**Half-time of moisture uptake: free sheet and film bonded to a die**

**Statement**

A dry sheet of thickness L takes up water by Fickian diffusion with constant diffusivity D. Let M(t) be the water taken up per unit area of sheet after time t, and M∞ its saturation value.

Both faces exposed:
M/M∞ ≈ 4 √(D t/(π L²)) at early times, half saturation at t ≈ π (L/8)²/D = 0.049 L²/D.

One face exposed, the other bonded to an impermeable die:
M/M∞ ≈ 2 √(D t/(π L²)) at early times, half saturation at t ≈ π (L/4)²/D = 0.196 L²/D.

In both cases L is the full thickness. Bonding one face multiplies the time to reach any given fraction of saturation by 4.

**Premises and symbols**

The coordinate z runs from the die face, z = 0, to the exposed face, z = L. C(z,t) is the mass of water per unit volume. It obeys ∂C/∂t = D ∂²C/∂z², with D independent of C, z and t. The film is dry at t = 0. For t > 0 the exposed face is held at the constant value Cs. Thickness and temperature stay constant, and no water passes through the edges. Hence M = ∫ C dz from 0 to L, and M∞ = Cs L.

The worked case is a model silicone encapsulant sheet, L = 2 mm thick, held at 85 °C and bonded to an impermeable die. Its diffusivity at that temperature is assumed to be D = 1 × 10⁻⁹ m²/s. The times below therefore belong to the model.

**Wrong attempt: the two-sided formula applied to the bonded film**

The following argument is wrong, and so is its answer.

W1. Near an exposed face the film is treated as a half-space. With x the depth below the face, C = Cs erfc(x/(2√(D t))). Integration over x from 0 to ∞ gives the uptake through one face, m = 2 Cs √(D t/π) per unit area.

W2. The film has two faces, so M = 2m = 4 Cs √(D t/π).

W3. Division by M∞ = Cs L gives M/M∞ = 4 √(D t/(π L²)).

W4. Setting M/M∞ = 1/2 gives √(D t/π) = L/8, hence t = π (L/8)²/D.

W5. For the bonded model sheet this yields a half-time of 196 s. This is the wrong answer.

**Symptom**

The water balance does not close. At the time found in W4 the attempt claims an uptake of Cs L/2 per unit area. Inserting √(D t/π) = L/8 into W1 shows what one exposed face has delivered by then:

m = 2 Cs (L/8) = Cs L/4.

The other Cs L/4 would have to enter through the die. The die is impermeable, so half of the claimed water has no source.

**Faulty line**

The fault is in W2. The film has two faces, but water enters through one of them. The bonded face satisfies ∂C/∂z = 0 at z = 0, whereas doubling m treats it as a second face held at Cs. W1 is sound for a half-space, and W3 and W4 are correct algebra applied to a wrong M.

**Mended derivation**

*Step 1: the transformed uptake.* Let a bar denote the Laplace transform in time, with variable p > 0, and put q = √(p/D). Since the film starts dry, the diffusion equation becomes

d²C̄/dz² = q² C̄, with dC̄/dz = 0 at z = 0 and C̄ = Cs/p at z = L.

The solution is C̄ = (Cs/p) cosh(qz)/cosh(qL). Integrating over the thickness and dividing by Cs L gives the transform of the fractional uptake F₁ = M/M∞ of the bonded film:

F̄₁ = tanh(qL)/(p q L).

*Step 2: the square-root law.* For qL > 0,

tanh(qL) = 1 + 2 Σ (−1)ⁿ exp(−2nqL), summed over n = 1, 2, 3, …

The transform pair needed is

exp(−a√p)/p^(3/2) ↔ 2√t ierfc(a/(2√t)), a ≥ 0,

where ierfc(y) = exp(−y²)/√π − y erfc(y) is the integral of erfc from y to ∞. Applying it term by term with a = 2nL/√D, and writing θ = D t/L², gives

F₁ = 2√(θ/π) + 4√θ Σ (−1)ⁿ ierfc(n/√θ), summed over n = 1, 2, 3, …

The first term is the square-root law with prefactor 2. In the remaining sum the signs alternate, starting with a minus, and the magnitudes decrease to zero because ierfc is positive and decreasing. The sum therefore lies between its first term and zero:

0 ≤ 2√(θ/π) − F₁ ≤ 4√θ ierfc(1/√θ).

The left inequality also confirms the symptom: a bonded film of finite thickness never takes up more than the half-space amount m.

*Step 3: the half-time.* Setting 2√(θ/π) = 1/2 gives θ = π/16, that is

t = π (L/4)²/D.

At this θ the upper bound on the gap is 4.8 × 10⁻⁴. The bound increases with θ, so up to this time the square-root law exceeds F₁ by no more than that amount.

*Step 4: the full curve.* The partial-fraction expansion

tanh(x)/x = Σ 8/((2n+1)²π² + 4x²), summed over n = 0, 1, 2, …

is inserted into F̄₁ with x = qL. Inverting each term gives

F₁ = 1 − (8/π²) Σ exp(−(2n+1)²π²θ/4)/(2n+1)², summed over n = 0, 1, 2, …

Solving F₁ = 1/2 numerically gives θ = 0.1967, compared with π/16 = 0.1963 from the square-root law.

*Step 5: the free sheet.* Let both faces now be held at Cs. Reflection in the mid-plane leaves the equation, the initial state and the boundary values unchanged. Because the solution is unique, it is symmetric, and ∂C/∂z vanishes at the mid-plane. Each half is thus a bonded film of thickness L/2. Replacing L by L/2 multiplies θ by 4, so the fractional uptake F₂ of the free sheet is

F₂(θ) = F₁(4θ).

The early law becomes 2√(4θ/π) = 4√(θ/π), and the half-time becomes π (L/8)²/D. On the full curve the half-time is at θ = 0.04918. These are the two-sided results in the statement.

The same relation gives the mend for a two-sided formula: replace L by 2L, because a film of thickness L on an impermeable die behaves as half of a free sheet of thickness 2L. Multiplying F₂ by 1/2 is no substitute. It gives the right early law, but it tends to 1/2 at long times, whereas F₁ tends to 1.

**Size of the error**

For the bonded model sheet at 85 °C, the square-root laws give:

Wrong half-time: 196 s
Correct half-time: 785 s
Shortfall: 589 s

The wrong time is 1/4 of the correct one, an error of −75 %. The full curve puts the correct half-time at 787 s. At the wrong half-time the bonded film has reached 25.0 % of saturation instead of the claimed half.

The full curves show how the error develops. The first column of percentages is correct for the bonded film; the second is what the two-sided formula assigns to it.

Time (s) | Bonded film, F₁ (%) | Two-sided formula, F₂ (%)
100 | 17.8 | 35.7
400 | 35.7 | 69.8
1600 | 69.8 | 98.4

Each time is 4 times the one before it. Each two-sided entry except the last therefore reappears one row lower in the bonded column, as F₂(θ) = F₁(4θ) requires.

On a logarithmic time axis the two uptake curves have the same shape, with the bonded film's curve shifted to times 4 times as long. Plotted are the full F₁ and F₂ for the model sheet, with L = 2 mm and D = 1 × 10⁻⁹ m²/s held fixed. The vertical lines mark the half-times from the two square-root laws, 196 s and 785 s, close to where the curves cross half saturation.

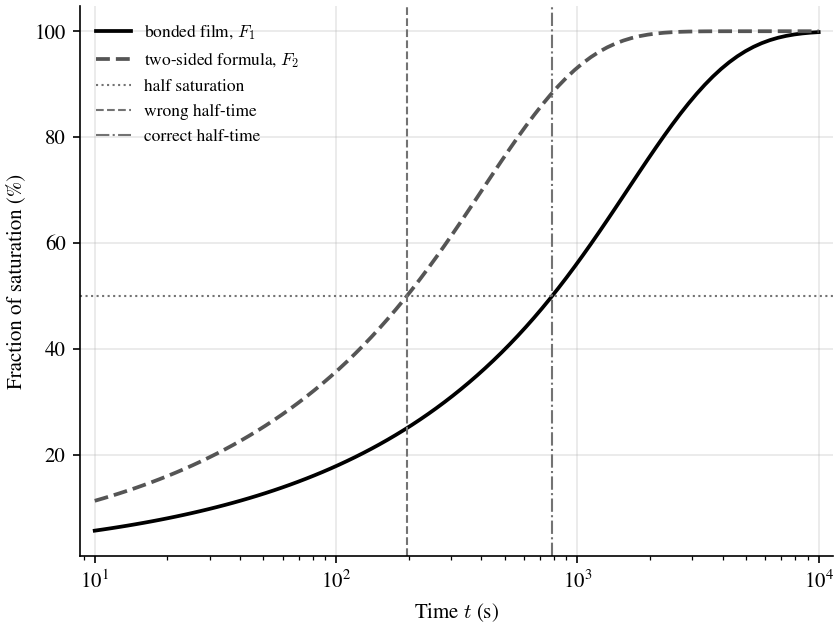

The slip also distorts a diffusivity extracted from an uptake curve. Suppose a bonded film reaches half saturation at time t_h. The correct square-root law gives D = π (L/4)²/t_h, while the two-sided law gives π (L/8)²/t_h. The extracted diffusivity is then too small by a factor of 4. For the model sheet it would come out as 2.50 × 10⁻¹⁰ m²/s instead of the assumed 1 × 10⁻⁹ m²/s.